# How the space-charge-limited transient responds to a change of voltage, thickness, mobility or permittivity

## Question

A trap-free, undoped semiconductor layer of thickness $L$ lies between two planar electrodes. At $t=0$ the voltage steps from zero to $V$, and the contact at $x=0$ starts to inject holes. The current rises until the first holes reach $x=L$ at time $t_1$.

The reference case is a model layer with $L$ = 2 µm, $V$ = 10 V, an assumed hole mobility $\mu$ = 1 cm²/(V s) and an assumed relative permittivity of 10. The current density is read at $t_s$ = 1 ns. One parameter is changed at a time:

- **A:** $V$ is doubled.
- **B:** $L$ is doubled at the same $V$.
- **C:** $\mu$ is halved.
- **D:** the permittivity $\varepsilon$ is doubled.

How do $t_1$, the current density $J(t_1)$ and the reading $J(t_s)$ respond?

## The result to be used

**Premises.** Holes are the only mobile charge, $\mu$ is constant, and diffusion and fixed charge are left out. The contact is ohmic: it supplies all the charge the field can draw, so $E(0,t)=0$ for $t>0$. The field $E$ is positive along $+x$. $J$ is the total current density, conduction plus displacement, without the charging pulse at $t=0$.

**Current and field.** Average $J=\rho\mu E+\varepsilon\,\partial E/\partial t$ over the layer. The displacement term drops out because $V$ is constant. With $\rho=\varepsilon\,\partial E/\partial x$ and $E_L=E(L,t)$,

$$J=\frac12\,\frac{\varepsilon\mu}{L}E_L^2 .$$

Ahead of the first holes there is no charge, so the field there is uniform and $J=\varepsilon\,dE_L/dt$. Hence $dE_L/dt=\frac12\mu E_L^2/L$ with $E_L(0)=V/L$. With $t_0=L^2/(\mu V)$ the solution is

$$E_L=\frac{V/L}{1-t/2t_0},\qquad J(t)=\frac12\,\frac{\varepsilon\mu V^2}{L^3}\left(1-\frac{t}{2t_0}\right)^{-2},\quad 0<t\le t_1 .$$

**Arrival.** The front moves at speed $\mu E_L$, so its position is $x_f=-2\ln(1-t/2t_0)\,L$. Setting $x_f=L$ gives

$$t_1=2\left(1-e^{-1/2}\right)t_0,$$

which is 0.787 $t_0$. Here $e$ is the base of natural logarithms.

**Cusp.** The holes released at $t=0$ start as a sheet and spread by $d\rho/dt=-\mu\rho^2/\varepsilon$, so the density at the front is $\rho=\varepsilon/(\mu t)$. Once they arrive, $dE_L/dt=(J-\rho\mu E_L)/\varepsilon$. Just after $t_1$ this equals $E_L\left[e^{1/2}/(2t_0)-1/t_1\right]$, which is negative. Since $J\propto E_L^2$, the current turns from rising to falling at $t_1$.

**Steady state.** Here $J_\infty=\varepsilon\mu E\,dE/dx$, so $E=\sqrt{2J_\infty x/(\varepsilon\mu)}$. Integrating to $V$ gives $J_\infty=9\varepsilon\mu V^2/(8L^3)$. Therefore $J(0^+)/J_\infty=4/9$ and $J(t_1)/J_\infty=4e/9$, or 1.21.

## Prediction by reasoning

**A, higher voltage.** All fields double, so the holes cross in half the time. Twice the charge moves twice as fast, and $J(t_1)$ rises fourfold. The reading rises by *more* than four, because $t_s$ now lies further along the rising curve.

**B, thicker layer.** The field halves and the path doubles, so $t_1$ grows fourfold. The factor $L^{-3}$ lowers $J(t_1)$ to one eighth. The reading falls further, because $t_s$ lies earlier on the curve.

**C, lower mobility.** Holes move at half the speed in the same fields. Thus $t_1$ doubles and $J(t_1)$ halves. The reading falls to less than half, again because $t_s$ lies earlier on the curve.

**D, higher permittivity.** The contact supplies twice the charge, but this charge produces the same fields. The arrival time stays put, and both currents double.

In all four cases $J(t_1)/J_\infty$ stays the same, since it contains none of the parameters.

## Prediction by calculation

Let $\theta=t_s/(2t_0)$ in the reference case, here 0.125. The ratios of the new reading to the old one are

$$R_A=4\left(\frac{1-\theta}{1-2\theta}\right)^2,\quad R_B=\frac18\left(\frac{1-\theta}{1-\theta/4}\right)^2,\quad R_C=\frac12\left(\frac{1-\theta}{1-\theta/2}\right)^2,$$

and in case D the reading doubles. These ratios hold when $t_s$ precedes arrival both before and after the change, as it does in every row below.

| Case | $t_1$ (ns) | $J(t_1)$ (A/cm²) | $J(t_s)$ (A/cm²) | Reading relative to reference |
|---|---|---|---|---|
| Reference | 3.15 | 15.0 | 7.23 | 1 |
| A: $V$ doubled | 1.57 | 60.2 | 39.4 | 5.44 |
| B: $L$ doubled | 12.6 | 1.88 | 0.737 | 0.102 |
| C: $\mu$ halved | 6.30 | 7.52 | 3.15 | 0.436 |
| D: $\varepsilon$ doubled | 3.15 | 30.1 | 14.5 | 2.00 |

The calculation confirms each predicted sign. It also separates two kinds of comparison: currents taken at the cusp follow $\varepsilon\mu V^2/L^3$, while currents taken at a fixed time also carry the shift of $t_0$.

The factor by which the reading $J(t_s)$ changes is compared here with the factor by which $J(t_1)$ changes, as their quotient against the reading time. The reference layer has $L$ = 2 µm, $V$ = 10 V, $\mu$ = 1 cm²/(V s) and a relative permittivity of 10, and each curve changes only the parameter named. All quotients start at 1; with a later reading A rises above it, B and C fall below it, and D stays there because $t_0$ does not shift.

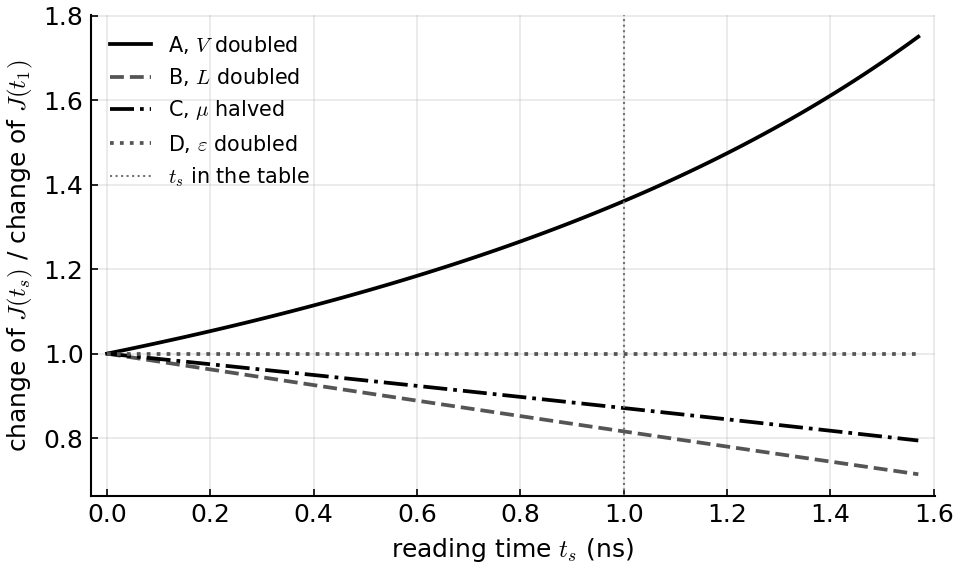

